THE SHORT-TIME ASSUMPTION IN THE GRADIENT FORMULA FOR RESONANCE RAMAN INTENSITIES

Problem

A molecule has harmonic modes k with angular frequencies ωₖ and dimensionless coordinates qₖ = (aₖ + aₖ†)/√2, where aₖ is the lowering operator. Its ground and excited potential surfaces are

V_g = Σₘ ħωₘqₘ²/2,    V_e = ħω₀₀ + Σₘ ħωₘ(qₘ − Δₘ)²/2.

The sign of each coordinate is chosen so that Δₖ > 0. At the ground geometry the excited surface has the gradient ∂V_e/∂qₖ = −ħωₖΔₖ. Write Sₖ = Δₖ²/2, and ω_vert = ω₀₀ + Σₘ Sₘωₘ for the vertical transition frequency.

Take the following premises. The molecule starts in its vibrational ground state |0⟩. One excited electronic state contributes, with a transition dipole independent of the coordinates and an amplitude damping rate Γ. The resonant term of the Kramers–Heisenberg–Dirac polarizability is kept and the nonresonant term is omitted. At the laser frequency ω_L, the polarizability αₖ for the fundamental of mode k is then a mode-independent constant times

Aₖ = ∫₀^∞ ⟨1ₖ|exp(−iHt/ħ)|0⟩ exp(iω_L t − Γt) dt.    (1)

Here |1ₖ⟩ has one quantum in mode k, and H is the vibrational Hamiltonian on V_e, with energies measured from the initial level. The rate of scattered photons Iₖ is proportional to ω_L(ω_L − ωₖ)³|Aₖ|². Define the reduced intensity Jₖ = Iₖ/(ω_L − ωₖ)³, so that Jₖ/Jⱼ = |Aₖ/Aⱼ|² within one spectrum.

(a) Derive the short-time gradient (Savin–Heller) formula and identify the step that assumes short times.
(b) Derive the first correction to it.
(c) For excitation below the band origin and Γ → 0⁺, evaluate (1) without the assumption and bound the correction.
(d) Find the size of the correction for a model of butadiene excited at 240 nm.
(e) Find the resulting error in displacements deduced from the gradient formula.

Solution

(a) Where the assumption enters

In ladder operators the Hamiltonian is

H/ħ = ω_vert + Σₘ ωₘ[aₘ†aₘ − (Δₘ/√2)(aₘ + aₘ†)].

Try the coherent state exp(−iHt/ħ)|0⟩ = C(t) exp(Σₘ zₘ(t)aₘ†)|0⟩, with C(0) = 1 and zₘ(0) = 0. On this state aₘ acts as multiplication by zₘ. Comparing the terms with and without aₘ† in the Schrödinger equation gives

i dzₘ/dt = ωₘ(zₘ − Δₘ/√2),
i d(ln C)/dt = ω_vert − Σₘ ωₘΔₘzₘ/√2.

The solutions are

zₖ(t) = (Δₖ/√2)[1 − exp(−iωₖt)],    (2)

C(t) = exp{−iω₀₀t − Σₘ Sₘ[1 − exp(−iωₘt)]}.    (3)

The overlap of the moving state with |0⟩ is C, and its overlap with |1ₖ⟩ is zₖC. Therefore

Aₖ = ∫₀^∞ zₖ(t) C(t) exp(iω_L t − Γt) dt.    (4)

Expanding (3) in powers of each exp(−iωₘt) gives

C(t) = Σᵥ Pᵥ exp(−iΩᵥt),
Pᵥ = Πₘ exp(−Sₘ) Sₘ^(vₘ)/vₘ!,    Ωᵥ = ω₀₀ + Σₘ vₘωₘ,

where v stands for the set of vibrational quantum numbers vₘ in the excited state. The Pᵥ are the Franck–Condon factors, which form the absorption band before damping broadens it. Each vₘ has an independent Poisson distribution with mean and variance Sₘ. The band thus has the mean ω_vert and the variance

σ² = Σₘ ωₘ²Δₘ²/2.    (5)

No assumption about times has been made up to here. It is made now: ωₖt is taken to be small throughout the times that contribute to (4), and (2) is replaced by its linear term,

zₖ(t) ≈ iωₖΔₖt/√2.    (6)

The mean coordinate of the wave packet is √2 Re zₖ = Δₖ(1 − cos ωₖt), and its mean dimensionless momentum is √2 Im zₖ = Δₖ sin ωₖt. Step (6) therefore keeps the momentum gained under the initial force and drops the displacement of the packet.

With the detunings Yᵥ = Ωᵥ − ω_L, define the time moments

Kₙ = ∫₀^∞ tⁿ C(t) exp(iω_L t − Γt) dt = n! Σᵥ Pᵥ/(Γ + iYᵥ)ⁿ⁺¹,    (7)

and suppose that K₁ ≠ 0. Inserting (6) in (4) gives the short-time amplitude

Aₖ⁽⁰⁾ = iωₖΔₖK₁/√2 = −[iK₁/(√2 ħ)] ∂V_e/∂qₖ,

with the gradient taken at the ground geometry. K₁ is the same for all modes and cancels from the ratio:

Jₖ/Jⱼ = (ωₖΔₖ)²/(ωⱼΔⱼ)².    (8)

Combining (8) with (5) fixes the absolute scale of the displacements:

Δₖ² = (2σ²/ωₖ²) Jₖ/Σₘ Jₘ.    (9)

The short-time assumption enters (8) and (9) through the single step (6). Neither the variance (5) nor the cancellation of K₁ requires an expansion of C(t).

(b) The first correction

Keep C(t) intact and carry the expansion of (2) further:

zₖ = (iωₖΔₖt/√2)[1 − iωₖt/2 − ωₖ²t²/6 + …].

The second term in the bracket gives zₖ a real part, corresponding to the displacement Δₖωₖ²t²/2 of a uniformly accelerated packet. Define the amplitude factor Gₖ = Aₖ/Aₖ⁽⁰⁾. Integration term by term gives

Gₖ = 1 − (iωₖ/2)K₂/K₁ − (ωₖ²/6)K₃/K₁ + … .    (10)

By (7), each level v contributes to (10) a geometric series in −iωₖ/(Γ + iYᵥ). The expansion therefore converges if ωₖ < |Γ + iYᵥ| for every v.

The gradient formula omits the intensity factor Fₖ = |Gₖ|². Since ln Fₖ = 2 Re ln Gₖ,

ln Fₖ = −2ωₖT + O(ωₖ²),    T = −(1/2) Im(K₂/K₁).    (11)

T has the dimension of a time and is common to all modes. With the logarithm of the correction kept to first order, (8) becomes

Jₖ/Jⱼ ≈ [(ωₖΔₖ)²/(ωⱼΔⱼ)²] exp[−2(ωₖ − ωⱼ)T].    (12)

The parameter that governs the error of an intensity ratio is thus 2(ωₖ − ωⱼ)T. For two modes of equal frequency, (2) and (4) give Aₖ/Aⱼ = Δₖ/Δⱼ, so (8) then holds to all orders.

Differentiating (7) gives dK₁/dω_L = iK₂, and hence

T = (1/2) d(ln|K₁|)/dω_L.

To first order, Fₖ|K₁(ω_L)|² therefore equals |K₁(ω_L − ωₖ/2)|². The gradient formula gives every mode the same excitation profile |K₁|², and the correction moves the profile of mode k up in frequency by ωₖ/2. Where |K₁| rises with ω_L, T is positive and the mode of higher frequency loses relative intensity. Where |K₁| is stationary, the first correction vanishes.

(c) The full amplitude below the band origin

Let D₀ = ω₀₀ − ω_L > 0 and Γ → 0⁺. All detunings then satisfy Yᵥ ≥ D₀. Define Nₙ = Σᵥ Pᵥ/Yᵥⁿ. Equation (7) gives K₁ = −N₂ and K₂ = 2iN₃, so

T = N₃/N₂.    (13)

Inserting (2) and the sum over levels for C(t) in (4) gives, without expansion,

Aₖ = −i(Δₖ/√2) Σᵥ Pᵥ[1/Yᵥ − 1/(Yᵥ + ωₖ)]
   = −i(ωₖΔₖ/√2) Σᵥ Pᵥ/[Yᵥ(Yᵥ + ωₖ)].

Let ⟨…⟩ now denote the average with the positive, normalized weights Pᵥ/(N₂Yᵥ²). Division by Aₖ⁽⁰⁾ = −iωₖΔₖN₂/√2 yields

Gₖ = ⟨1/(1 + ωₖ/Y)⟩,    T = ⟨1/Y⟩.    (14)

The weights are the same for all modes, so Gₖ lies between 0 and 1 and falls as ωₖ rises. Below the origin, (8) consequently overstates the higher-frequency mode of any pair, whatever the displacements.

To bound T from above, note that 1/Y ≤ 1/D₀. To bound it from below, use the Cauchy–Schwarz inequality Nₙ² ≤ Nₙ₋₁Nₙ₊₁, by which Nₙ₊₁/Nₙ does not decrease with n. Since N₀ = 1 and N₋₁ = D, where D = ω_vert − ω_L is the vertical detuning,

1/D ≤ T ≤ 1/D₀.    (15)

The difference D − D₀ is independent of the laser frequency. Far below the band, T therefore approaches 1/D, and the first correction falls off as the inverse first power of the detuning.

The function 1/(1 + ωₖy) is convex in y = 1/Y, so Jensen's inequality bounds Gₖ from below. Writing the same function as 1 − ωₖy/(1 + ωₖy) and using y ≤ 1/D₀ in the denominator bounds Gₖ from above:

1/(1 + ωₖT) ≤ Gₖ ≤ 1 − ωₖT/(1 + ωₖ/D₀).    (16)

Both bounds reduce to 1 − ωₖT at first order, in agreement with (11).

For numerical work, the identity 1/Y = ∫₀^∞ exp(−Ys) ds turns the sums over levels into single integrals. With

E(s) = Σᵥ Pᵥ exp(−Yᵥs) = exp{−D₀s − Σₘ Sₘ[1 − exp(−ωₘs)]},

they are

N₂ = ∫₀^∞ s E(s) ds,    N₃ = (1/2) ∫₀^∞ s² E(s) ds,
Gₖ = [1/(ωₖN₂)] ∫₀^∞ [1 − exp(−ωₖs)] E(s) ds.    (17)

(d) Size of the correction at 240 nm

Frequencies are quoted as wavenumbers ω/(2πc). Represent butadiene by a three-mode model with Γ → 0⁺ and the following assumed parameters:

vertical transition at 48000 cm⁻¹;
mode 1 at 1600 cm⁻¹, with Δ₁ = 1.5;
mode 2 at 1200 cm⁻¹, with Δ₂ = 0.8;
mode 3 at 500 cm⁻¹, with Δ₃ = 1.0.

All results below belong to this model and are not measured properties of butadiene.

The origin lies at 45566 cm⁻¹, and (5) gives σ = 1862 cm⁻¹. The laser is at 41667 cm⁻¹, so D = 6333 cm⁻¹ and D₀ = 3899 cm⁻¹. D₀ is positive and exceeds all three mode frequencies. Part (c) therefore applies, and the series (10) converges.

Equations (13) and (17) give T = 1.05 fs. Its reciprocal corresponds to 5054 cm⁻¹, which lies between D₀ and D as (15) requires. The amplitude factors follow from (16) and (17):

mode    ωₖT      1 − ωₖT    lower bound    full Gₖ    upper bound
1       0.317    0.683      0.760          0.762      0.776
2       0.237    0.763      0.808          0.810      0.818
3       0.099    0.901      0.910          0.910      0.912

The full intensity factors are F₁ = 0.581, F₂ = 0.656 and F₃ = 0.829. Taking mode 3 as the reference gives these ratios:

treatment                      J₁/J₃    J₂/J₃
gradient formula (8)           23.0     3.69
first correction (12)          14.9     2.79
with Gₖ ≈ 1/(1 + ωₖT)          16.1     2.91
full amplitude (17)            16.1     2.92

For modes 1 and 3 the governing parameter is 2(ω₁ − ω₃)T = 0.435. The first correction lowers J₁/J₃ by 35 %, and the full amplitude lowers it by 30 %. For J₂/J₃ the reductions are 24 % and 21 %. The first correction thus has the right sign and overshoots in both cases. The form 1/(1 + ωₖT), which needs no quantity beyond T, gives a value of J₁/J₃ that differs from the full one by 0.6 %.

T is less than a tenth of the shortest vibrational period, 2π/ω₁ = 20.8 fs. The correction to ln F₁ is nevertheless −0.63 at first order, because 2ω₁T is 4π times the ratio of T to that period.

The bounds (16) are plotted against the mode frequency, with T = 1.05 fs and D₀ = 3899 cm⁻¹ held at their values for 240 nm, together with the full Gₖ of the three modes. The gradient formula sets Gₖ = 1 for every mode, whereas the full values fall as ωₖ rises and lie just above the lower bound 1/(1 + ωₖT). The first correction 1 − ωₖT shares the initial slope of both bounds but drops increasingly far below them, so it overshoots most for mode 1.

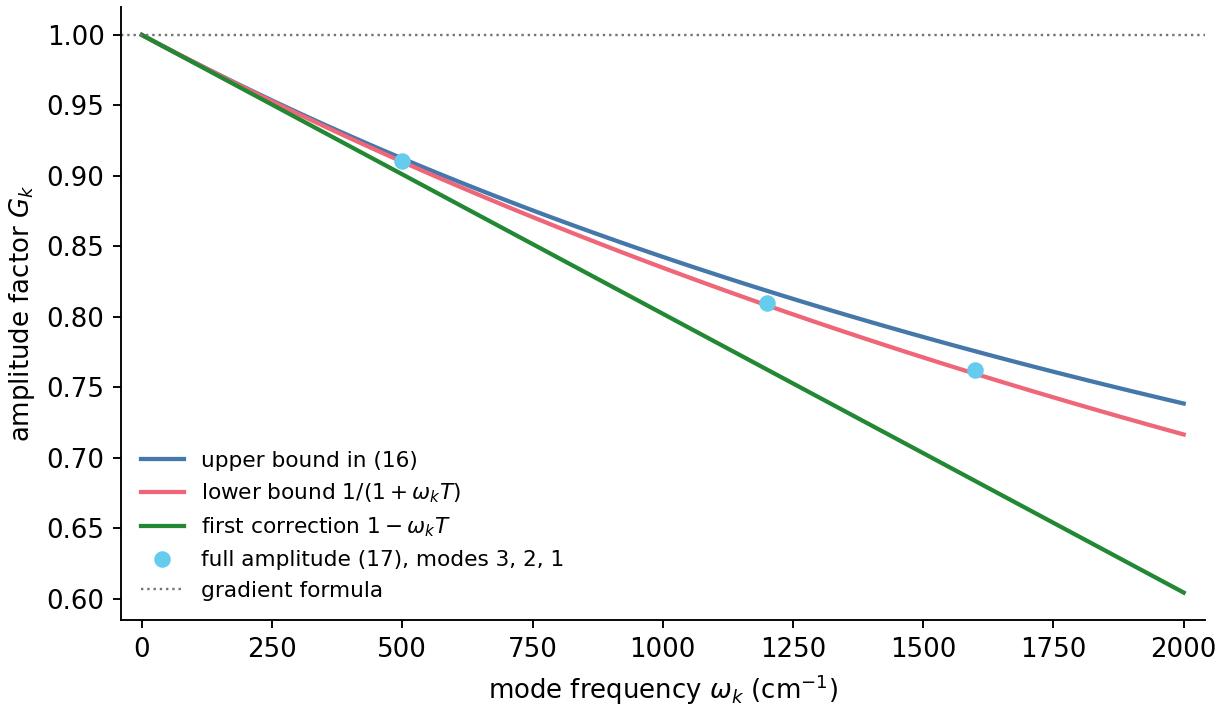

(e) Error in the deduced displacements

Let fₖ = ωₖ²Δₖ²/(2σ²) be the share of mode k in the variance, so that Σₘ fₘ = 1. The full reduced intensities are proportional to fₖFₖ. Inserting them in (9) returns apparent displacements Δₖ′ with

Δₖ′/Δₖ = √(Fₖ/Σₘ fₘFₘ).    (18)

A factor common to all Fₖ cancels from (18). Expanding with (11) gives, to first order,

ln(Δₖ′/Δₖ) ≈ −(ωₖ − ω_av)T,    ω_av = Σₘ fₘωₘ.    (19)

For T > 0, the displacements of modes above ω_av come out too small at this order, and those of modes below ω_av too large. The apparent displacements satisfy (5) by construction, so agreement with the absorption variance cannot reveal the error.

In the model f₁ = 0.831, f₂ = 0.133 and f₃ = 0.036, which give ω_av = 1507 cm⁻¹. The displacements are:

mode    assumed Δₖ    Δₖ′ from (19)    Δₖ′ from (18)
1       1.5           1.473            1.476
2       0.8           0.850            0.837
3       1.0           1.221            1.176

Mode 3, whose frequency lies farthest from ω_av, has the largest relative error. For this model at 240 nm, dropping the short-time assumption multiplies J₁/J₃ by 0.70. Keeping the assumption in the analysis of the full intensities makes Δ₁ too small by 1.6 %, Δ₂ too large by 4.6 % and Δ₃ too large by 17.6 %.